# Polar discontinuity under a metal cap: critical thickness and transferred charge

## Problem

A LaAlO₃ film of thickness $t$ lies on SrTiO₃(001) and carries a metal cap. The film begins with a LaO plane on a TiO₂ plane of the substrate and ends with an AlO₂ plane under the metal. Find the thickness above which electrons pass from the metal to the oxide interface, and the sheet density $n_s$ of the electrons transferred.

## Premises and conventions

SI units are used, and $e>0$ is the elementary charge. The $z$ axis points from the oxide interface at $z=0$ to the metal face at $z=t$.

1. **Formal charges.** The ions are La³⁺, Al³⁺, Sr²⁺, Ti⁴⁺ and O²⁻. Each plane has one formula unit (LaO, AlO₂, SrO or TiO₂) per area $a^2$, where $a$ is the in-plane lattice constant. The film has the same $a$ as the substrate.
2. **Geometry.** The film consists of $N$ cells of height $c$, so $t=Nc$. In cell $j=0,\dots,N-1$ the LaO plane lies at $z=(j+\tfrac14)c$ and the AlO₂ plane at $z=(j+\tfrac34)c$.
3. **Dielectric response.** The film responds linearly, with a uniform static permittivity $\varepsilon=\varepsilon_r\varepsilon_0$. The formal charges are the fixed sources of the displacement $D$; the electronic and lattice response is contained in $\varepsilon$.
4. **Outer regions.** $D=0$ in the substrate and in the metal.
5. **Charge exchange.** Electrons can pass from the metal to the conduction band of SrTiO₃ at the interface, which is empty at first. No other charge transfer occurs, and there are no charged defects.
6. **Levels.** The transferred electrons form a thin sheet at $z=0$, and all of them have the energy of the conduction band edge there. The positive charge they leave behind sits on the metal face at $z=t$. The state sought is the one of lowest energy.
7. **Alignment.** There are no additional interface dipoles, so without a field in the film the local vacuum level is the same throughout the stack.

## Step 1: charge of the planes

The charges per formula unit are

$$
\text{LaO}: 3-2=+1,\qquad \text{AlO}_2: 3-4=-1,\qquad \text{SrO}: 2-2=0,\qquad \text{TiO}_2: 4-4=0 .
$$

The substrate planes are therefore neutral, while the film planes carry the alternating sheet charges $+s$ and $-s$ with

$$
s=\frac{e}{a^2}.
$$

## Step 2: displacement and potential drop

Let $n\ge 0$ electrons per area have been transferred. The sheet at $z=0$ then carries $-en$ and the metal face carries $+en$. By Gauss's law, $D$ rises at each sheet by the charge of that sheet. Starting from $D=0$ in the substrate, one finds in every cell

$$
D(z)=\begin{cases} s-en, & (j+\tfrac14)c<z<(j+\tfrac34)c,\\[2pt] -en, & \text{in the rest of the cell.}\end{cases}
$$

Behind the last AlO₂ plane $D=-en$, and the charge $+en$ on the metal face brings it back to zero, as premise 4 requires.

The first value holds over half of each cell. The potential drop from the interface to the metal is therefore

$$
\phi(0)-\phi(t)=\frac1\varepsilon\int_0^t D\,dz
=\frac{N}{\varepsilon}\left[\frac{c}{2}(s-en)+\frac{c}{2}(-en)\right]
=\frac{t}{\varepsilon}\left(\frac{s}{2}-en\right).
$$

For $n=0$ this is the drop that two sheets, $+\sigma_0$ at $z=0$ and $-\sigma_0$ at $z=t$, would produce, with

$$
\boxed{\sigma_0=\frac{s}{2}=\frac{e}{2a^2}}
$$

This is the bound charge of the polar discontinuity, counted before the dielectric response. The factor $\tfrac12$ arises because the displacement $s$ fills half of the film. The mean field, positive when it points towards the metal, is

$$
F(n)=\frac{\sigma_0-en}{\varepsilon},\qquad F(0)=\frac{\sigma_0}{\varepsilon}.
$$

An electron has the potential energy $-e\phi$. At the metal this energy is higher than at the interface by $eF(n)t$, so a positive field favours transfer to the interface.

## Step 3: energy cost without a field

Let $W$ be the work function of the metal and $\chi_S$ the electron affinity of SrTiO₃. Measured from the common vacuum level of premise 7, the Fermi level of the metal lies at $-W$ and the conduction band edge of SrTiO₃ at $-\chi_S$. Moving one electron from the metal to the interface at zero field costs

$$
\Delta=(-\chi_S)-(-W)=W-\chi_S .
$$

The same result follows by way of the film, whose electron affinity is $\chi_F$. The electron is raised by $W-\chi_F$ to the conduction band of the film and then descends by $\chi_S-\chi_F$ to that of the substrate. The difference is $W-\chi_S$, and $\chi_F$ cancels. The case $\Delta>0$ is treated here.

## Step 4: energy of the transfer

With $n'$ electrons per area already transferred, the next small amount $dn'$ changes the energy per area by $[\Delta-eF(n')t]\,dn'$. The total change is

$$
u(n)=\int_0^n\left[\Delta-\frac{et}{\varepsilon}(\sigma_0-en')\right]dn'
=\left(\Delta-\frac{e\sigma_0t}{\varepsilon}\right)n+\frac{e^2t}{2\varepsilon}\,n^2 .
$$

Define the length

$$
t_c=\frac{\varepsilon\Delta}{e\sigma_0}.
$$

Then $\Delta=e\sigma_0t_c/\varepsilon$, and the linear coefficient becomes $-(e\sigma_0/\varepsilon)(t-t_c)$. Completing the square gives

$$
u(n)=\frac{e^2t}{2\varepsilon}\left[(n-n_*)^2-n_*^2\right],\qquad
n_*=\frac{\sigma_0}{e}\left(1-\frac{t_c}{t}\right).
$$

## Step 5: the minimum

The density obeys $n\ge0$, because the interface band is empty at first and cannot give up electrons. The function $u(n)$ is a parabola that opens upwards, with its vertex at $n_*$. Two cases follow.

- **$t\le t_c$.** Here $n_*\le0$, so $u$ increases for all $n>0$. The minimum lies at $n=0$, and no charge is transferred.
- **$t>t_c$.** Here $n_*>0$, so the vertex is allowed and is the minimum. The energy gained per area is $e^2t\,n_*^2/(2\varepsilon)$.

The result is

$$
\boxed{t_c=\frac{\varepsilon\Delta}{e\sigma_0}=\frac{2a^2\varepsilon\,(W-\chi_S)}{e^2},\qquad
n_s=\begin{cases}0, & t\le t_c,\\[4pt] \dfrac{\sigma_0}{e}\left(1-\dfrac{t_c}{t}\right), & t>t_c.\end{cases}}
$$

## Step 6: checks and consequences

**Level alignment.** Inserting $n_s$ into the field gives, for $t>t_c$,

$$
F(n_s)=\frac{\sigma_0}{\varepsilon}\,\frac{t_c}{t}=\frac{\Delta}{et},
\qquad\text{hence}\qquad eF(n_s)\,t=\Delta .
$$

The Fermi level of the metal then coincides with the conduction band edge at the interface. Above the threshold the potential drop stays at $\Delta/e$, while the field falls as $1/t$.

**Onset.** The density is continuous at $t_c$, where it starts from zero with the slope

$$
\left.\frac{dn_s}{dt}\right|_{t_c^+}=\frac{\sigma_0}{e\,t_c}.
$$

**Thick film.** For $t\to\infty$ the density tends to $\sigma_0/e=1/(2a^2)$, which is half an electron per interface cell. The transferred charge then compensates the whole bound charge.

**Role of the metal.** Since $t_c$ is proportional to $W-\chi_S$, a larger work function raises the critical thickness and, at a fixed $t>t_c$, lowers $n_s$. The permittivity of the substrate does not enter, because $D=0$ there.

**Whole cells.** The thickness takes the values $t=Nc$. The condition $Nc>t_c$ is first met at

$$
N_{\min}=\left\lfloor \frac{t_c}{c}\right\rfloor+1 .
$$

## Numerical illustration

The in-plane lattice constant is that of cubic SrTiO₃ at room temperature, $a=$ 3.905 Å (compiled value, Yubo Zhang 2017). The other parameters are assumed and define a model stack:

| Assumed parameter | Value |
|---|---|
| relative permittivity of the film, $\varepsilon_r$ | 25 |
| cell height of the film, $c$ | 0.38 nm |
| work function of the metal, $W$ | 5.5 eV |
| electron affinity of the substrate, $\chi_S$ | 4.0 eV |

**Bound charge and field.** The lattice constant gives $\sigma_0=$ 0.525 C/m², or $\sigma_0/e=$ 3.28 × 10¹⁴ cm⁻². Before any transfer the field in the film is $\sigma_0/\varepsilon=$ 2.37 V/nm.

**Critical thickness.** The energy cost is $\Delta=W-\chi_S=$ 1.50 eV, so

$t_c=\varepsilon\Delta/(e\sigma_0)=$ 0.632 nm.

This lies between the thickness of one cell, 0.38 nm, and that of two cells, 0.760 nm. In the model a film of one cell transfers no charge, and transfer begins with the second cell.

Step 5, the search for the minimum of $u(n)$, is illustrated for films of one to four cells by the energy change per interface cell, $ua^2$, plotted against the number of transferred electrons per interface cell, $na^2$, with $\varepsilon_r=$ 25, $a=$ 3.905 Å, $c=$ 0.38 nm and $\Delta=$ 1.50 eV held fixed. For one cell the energy rises from the start, so the minimum lies at $n=0$. From two cells on it first falls, and the minimum moves to larger $n$ and becomes deeper as the film grows.

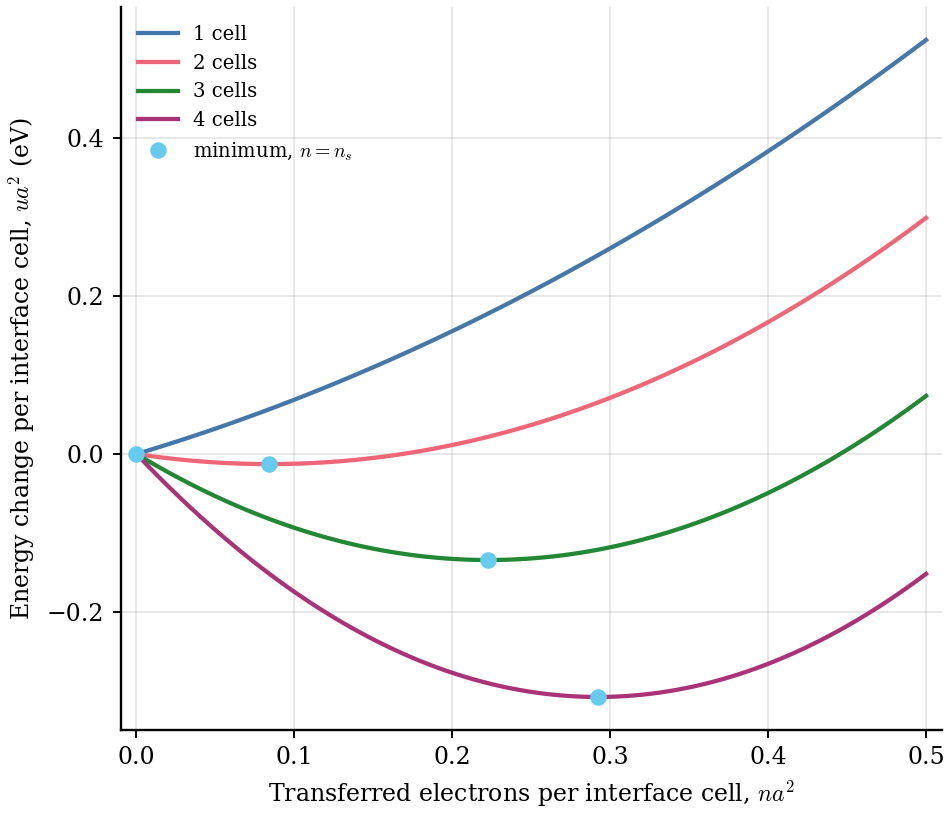

**Transferred charge.** A film of four cells has $t=$ 1.52 nm, which exceeds $t_c$. The density is

$n_s=(\sigma_0/e)(1-t_c/t)=$ 1.92 × 10¹⁴ cm⁻²,

or 0.292 electrons per interface cell. The field in the film has dropped to $\Delta/(et)=$ 0.987 V/nm, and the potential drop across the film is $\Delta/e=$ 1.50 V.